# Growth rate and lateral diffusion coefficient of a spreading avalanche

## 1. Readings and question

A thick silicon single-photon avalanche diode has a circular junction of diameter 200 µm, hence radius $R$ = 100 µm. A short, weak light pulse ignites it at the centre at $t=0$. The values below are made up for this exercise, in the form a device simulation averaged over many runs would yield, and are rounded as data are.

**Set A: early total current.** Each current has an independent relative standard error $\sigma_L$ = 3 %.

| $\theta_k$ (ps) | $I_k$ (nA) |
|---|---|
| 100 | 22.7 |
| 150 | 59.1 |
| 200 | 162 |
| 250 | 451 |

**Set B: arrival times.** $t_i$ is the time at which the local current density at radius $r_i$ reaches half its saturated value. Radii are error-free; each time has an independent standard error $\sigma_t$ = 0.02 ns.

| $r_i$ (µm) | $t_i$ (ns) |
|---|---|
| 40 | 2.99 |
| 50 | 3.62 |
| 60 | 4.30 |
| 70 | 4.96 |
| 80 | 5.58 |

**Plateau.** With the whole junction saturated, the total current is $I_p$ = 120 mA.

**Wanted:** the local growth rate $g$, the lateral diffusion coefficient $D$, and their errors.

## 2. Model

Let $n(\mathbf r,t)$ be the carrier number per junction area. Premises:

- Carriers diffuse in the junction plane with constant $D$.
- They multiply at net rate $g$ at low density; growth stops at density $n_s$.
- Current density is proportional to $n$, with saturated value $J_s=I_p/(\pi R^2)$.
- The start is radial, of bounded support, with $0\le n\le n_s$.
- Set B is described by an unbounded plane; the rim does not affect these readings.

With logistic saturation,

$$\frac{\partial n}{\partial t}=D\nabla^2 n+g\,n\left(1-\frac{n}{n_s}\right).$$

Convention: the growth time $\tau=1/g$ is the time for growth by a factor $e$ at low density.

## 3. Asymptotic speed

Far ahead of a plane front $n\ll n_s$, so the equation is linear there. Insert $n\propto e^{-\lambda(x-vt)}$:

$$\lambda v=D\lambda^2+g,\qquad v(\lambda)=D\lambda+\frac g\lambda .$$

Setting $dv/d\lambda=D-g/\lambda^2=0$ gives

$$\lambda_*=\sqrt{g/D},\qquad v_*=2\sqrt{Dg}.$$

For $0<v<v_*$ the roots $\lambda$ are complex. The tail then oscillates about zero and $n$ becomes negative. Nonnegative plane fronts therefore need $v\ge v_*$.

**Why a local start cannot run faster.** The growth term is at most $gn$. For every unit vector $\mathbf e$, the function $C n_s e^{-\lambda_*(\mathbf e\cdot\mathbf r-v_*t)}$ solves the linear equation. A start of bounded support lies below it for one sufficiently large $C$, common to all $\mathbf e$. The comparison principle, with $\mathbf e$ along $\mathbf r$, gives

$$n(r,t)\le C n_s e^{-\lambda_*(r-v_*t)} .$$

**Why it does not run slower.** The Aronson–Weinberger theorem applies to this growth term and a nonzero, nonnegative start of bounded support. It gives the asymptotic speed $v_*$. From here on $v$ means $v_*$ and $\lambda$ means $\lambda_*$.

## 4. Delay at finite time

The readings are taken at finite times, so the next term of the front position is needed. Put $z=r-vt$ and $n=n_s e^{-\lambda z}w(z,t)$ into the linear radial equation. Since $v=2D\lambda$ and $\lambda v=D\lambda^2+g$, the terms in $w$ and $w_z$ without a factor $1/r$ cancel:

$$w_t=D\,w_{zz}+\frac Dr\,(w_z-\lambda w).$$

Two effects lower $w$:

1. **Curvature.** With $r\simeq vt$, the term $-D\lambda w/r$ becomes $-w/(2t)$. The term $Dw_z/r$ is dropped at this order, where $w$ varies slowly over $1/\lambda$.
2. **Saturation.** It removes growth behind the front. A matching argument represents this by $w=0$ at $z=0$.

The corresponding solution is

$$w\propto z\,t^{-2}\,e^{-z^2/(4Dt)} .$$

At fixed $z$ the amplitude falls as $t^{-2}$. A level of fixed density must therefore shift by $\delta z$ with $e^{-\lambda\,\delta z}t^{-2}$ constant, so $\delta z=-(2/\lambda)\ln t$ up to a constant.

The matching step is heuristic. Gärtner's theorem supplies the proof: for starts of bounded support in $d$ dimensions and this growth term, the logarithmic delay is $\frac{d+2}{2\lambda}\ln t$, with a bounded remainder. For $d=2$ this is the term just found.

Since $2/\lambda=2\sqrt{D/g}=v\tau$,

$$r=v\left[t-\tau\ln\frac t\tau\right]+b .$$

Premise for the inversion: $b$ is constant over Set B. It contains the build-up delay of the weak start and is fitted, not interpreted.

## 5. Early current gives $g$

Integrate the linear equation over the plane. The diffusion term is a divergence and integrates to zero. The total carrier number then obeys $\dot N=gN$, and

$$\ln I=\ln I_0+g\,t .$$

The slope contains no $D$. Least squares with equal errors of $\ln I_k$ gives

$$\hat g=\frac{\sum_k(\theta_k-\bar\theta)\ln I_k}{S_\theta},\qquad S_\theta=\sum_k(\theta_k-\bar\theta)^2 .$$

Inside the logarithm, $I_k$ is divided by a fixed current unit, which drops out because $\sum_k(\theta_k-\bar\theta)=0$.

Set A yields $\hat g$ = 20.0 ns⁻¹, or $\hat\tau$ = 50.1 ps.

The residual scatter of $\ln I$, with divisor $4-2$, is 2.4 %. This is below the stated error.

## 6. Arrival times give $v$, and both give $D$

Form the corrected times

$$s_i=t_i-\hat\tau\ln\frac{t_i}{\hat\tau} .$$

The front law is now a straight line, $s=p\,r+c$, with $p=1/v$. The errors are in the times, so $s$ is fitted against $r$:

$$p=\sum_i w_i s_i,\qquad w_i=\frac{r_i-\bar r}{S_r},\qquad S_r=\sum_i(r_i-\bar r)^2 .$$

| $r_i$ (µm) | $s_i$ (ns) |
|---|---|
| 40 | 2.79 |
| 50 | 3.41 |
| 60 | 4.08 |
| 70 | 4.73 |
| 80 | 5.34 |

The slope gives $v=1/p$ = 15.5 µm/ns. The residual scatter of $s$, with divisor $5-2$, is 0.017 ns, again below the stated error.

The speed fixes only the product $Dg=v^2/4$: multiplying $D$ by a factor and dividing $g$ by it leaves $v$ unchanged. Set A separates the two:

$$\hat D=\frac{v^2}{4\hat g}=\frac{\hat\tau}{4p^2} .$$

The result is $\hat D$ = 30.2 cm²/s.

**Effect of the delay term.** A direct fit of $t_i$ against $r_i$ has slope

$$p'=p+\hat\tau A,\qquad A=\sum_i w_i\ln t_i .$$

Here $t_i$ is divided by a fixed time unit, which drops out because $\sum_iw_i=0$. Since $A>0$ for these readings, the direct fit gives too small a speed. It would return 29.5 cm²/s, a shift of −2.4 %.

## 7. How the errors carry through

All steps are to first order in the errors.

**Growth rate.** The error of $\ln I_k$ is $\sigma_L$, so

$$\sigma_g=\frac{\sigma_L}{\sqrt{S_\theta}} .$$

This gives $\sigma_g/\hat g$ = 1.3 %.

**Slope $p$.** The corrected times depend on the readings and on $\hat\tau$:

$$ds_i=\left(1-\frac{\hat\tau}{t_i}\right)dt_i+\left(1-\ln\frac{t_i}{\hat\tau}\right)d\hat\tau .$$

Multiply by $w_i$ and sum. Terms independent of $i$ vanish because $\sum_iw_i=0$:

$$dp=\sum_iw_i\left(1-\frac{\hat\tau}{t_i}\right)dt_i-A\,d\hat\tau .$$

**Diffusion coefficient.** From $\ln\hat D=\ln\hat\tau-2\ln p-\ln4$,

$$d\ln\hat D=(1+\kappa)\,d\ln\hat\tau-\frac2p\sum_iw_i\left(1-\frac{\hat\tau}{t_i}\right)dt_i,\qquad \kappa=\frac{2A\hat\tau}{p} .$$

The growth time enters twice: directly, and through the corrected times. The second path contributes $\kappa$ = 0.024.

The two data sets are independent and $d\ln\hat\tau=-d\ln\hat g$. Define

$$Q^2=\frac{\sigma_t^2}{p^2}\sum_iw_i^2\left(1-\frac{\hat\tau}{t_i}\right)^2 .$$

Then

$$\left(\frac{\sigma_D}{\hat D}\right)^2=(1+\kappa)^2\left(\frac{\sigma_g}{\hat g}\right)^2+4Q^2 ,$$

$$\left(\frac{\sigma_v}{v}\right)^2=\frac{\kappa^2}{4}\left(\frac{\sigma_g}{\hat g}\right)^2+Q^2 .$$

Error budget of $\hat D$:

| source | relative contribution |
|---|---|
| early current, $(1+\kappa)\sigma_g/\hat g$ | 1.4 % |
| arrival times, $2Q$ | 1.9 % |
| root of the sum of squares | 2.4 % |

**Correlation.** An error that raises $\hat g$ lowers $\hat D$. The correlation coefficient is

$$\rho_{Dg}=-(1+\kappa)\frac{\sigma_g/\hat g}{\sigma_D/\hat D} ,$$

which is −0.58. The product $\hat D\hat g=v^2/4$ has relative error $2\sigma_v/v$ = 1.9 %, smaller than that of $\hat D$ alone. A calculation that uses both parameters must keep $\rho_{Dg}$.

Arrival times alone confine $(g,D)$ to a falling band, whereas the early current alone confines it to a vertical strip. The plot shows both within one standard error, for the readings of Sets A and B with $\sigma_L$ = 3 % and $\sigma_t$ = 0.02 ns; the corrected times use $\tau=1/g$ at each point, and $Q$ is held at its value for $\hat g$. The central curve crosses the line $g=\hat g$ at $\hat D$ = 30.2 cm²/s, and its downward slope shows why a higher $\hat g$ goes with a lower $\hat D$.

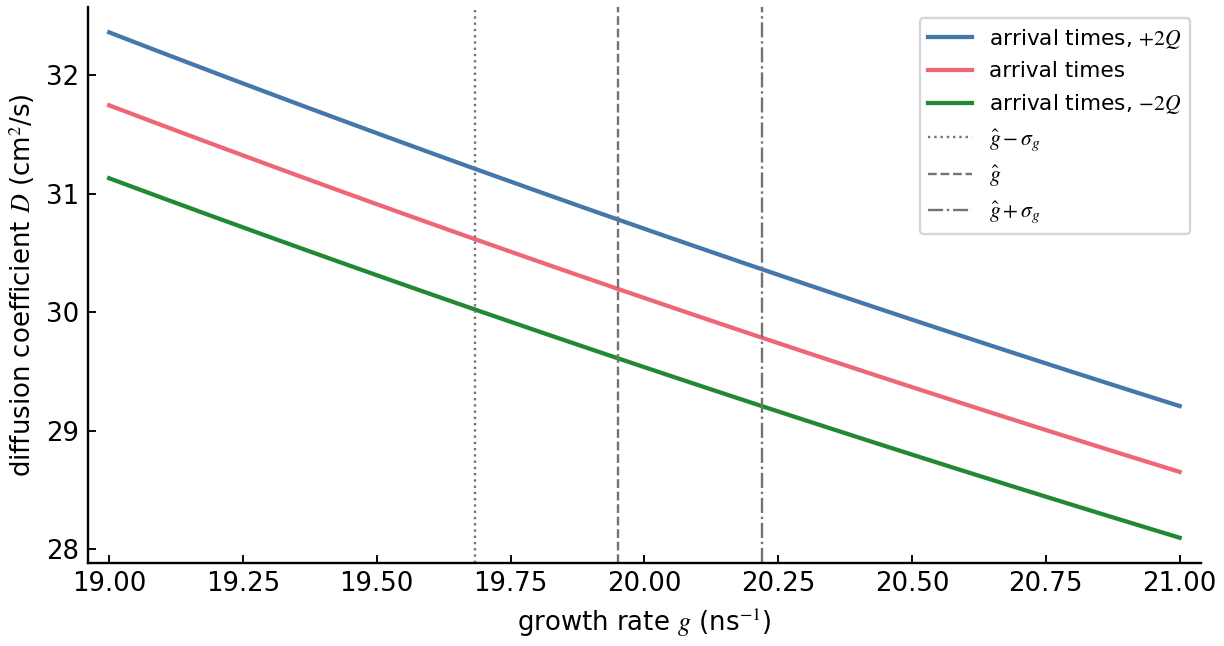

## 8. Bias from saturation in Set A

Section 5 omitted the saturation term. Restoring it gives

$$\frac{\dot N}{N}=g\left(1-\frac{\int n^2\,dA}{n_sN}\right).$$

To first order in $n/n_s$, use the linear solution for a point start:

$$n=\frac{N}{4\pi Dt}\,e^{-r^2/(4Dt)},\qquad \int n^2\,dA=\frac{N^2}{8\pi Dt} .$$

With $N/n_s=I/J_s$ and $J_s=I_p/(\pi R^2)$, the relative reduction of the growth rate is

$$\varepsilon(t)=\frac{I(t)\,R^2}{8Dt\,I_p} .$$

Because $I\propto e^{gt}$ in this order, $\varepsilon$ rises with time for $gt>1$. This holds throughout Set A, so $\varepsilon$ is largest at the last reading, where it is 0.62 %.

A least-squares slope is a positively weighted mean of the slopes between pairs of readings. Without noise, $\hat g$ would thus lie between $g(1-\varepsilon_{\max})$ and $g$. The bias is one-sided: $\hat g$ is too low by at most $\varepsilon_{\max}$, which is smaller than $\sigma_g/\hat g$. To first order, $\hat D$ is too high by at most $(1+\kappa)\varepsilon_{\max}$ = 0.64 %.

## 9. Result

| quantity | value | standard error |
|---|---|---|
| $g$ (ns⁻¹) | 20.0 | 0.27 |
| $\tau$ (ps) | 50.1 | 0.67 |
| $v$ (µm/ns) | 15.5 | 0.15 |
| $D$ (cm²/s) | 30.2 | 0.72 |

The errors are statistical; the saturation bias of Section 8 is separate. The values belong to the made-up readings and the model of Section 2.

## 10. Exercises with answers

**1. Time to the rim.** Extend the unbounded-plane law to $r=R$.

*Answer.* With $y=t/\tau$, solve $y-\ln y=(pR+c)/\tau$ on the branch $y>1$. The half-level arrives at $t$ = 6.89 ns.

**2. Width of the leading edge.** Infer $\ell=1/\lambda$ and its error.

*Answer.* $\ell=\sqrt{D/g}=v\tau/2$ = 0.389 µm. From $d\ln\ell=d\ln v+d\ln\tau$,

$$\left(\frac{\sigma_\ell}{\ell}\right)^2=\left(1+\frac\kappa2\right)^2\left(\frac{\sigma_g}{\hat g}\right)^2+Q^2 ,$$

which gives 1.7 %.

**3. Where to improve the data.** Either $\sigma_L$ or $\sigma_t$ can be halved. Which choice helps $\hat D$ more?

*Answer.* Halving $\sigma_L$ leaves a relative error of 2.1 %; halving $\sigma_t$ leaves 1.7 %. Better arrival times help more, because their term in the budget is the larger one.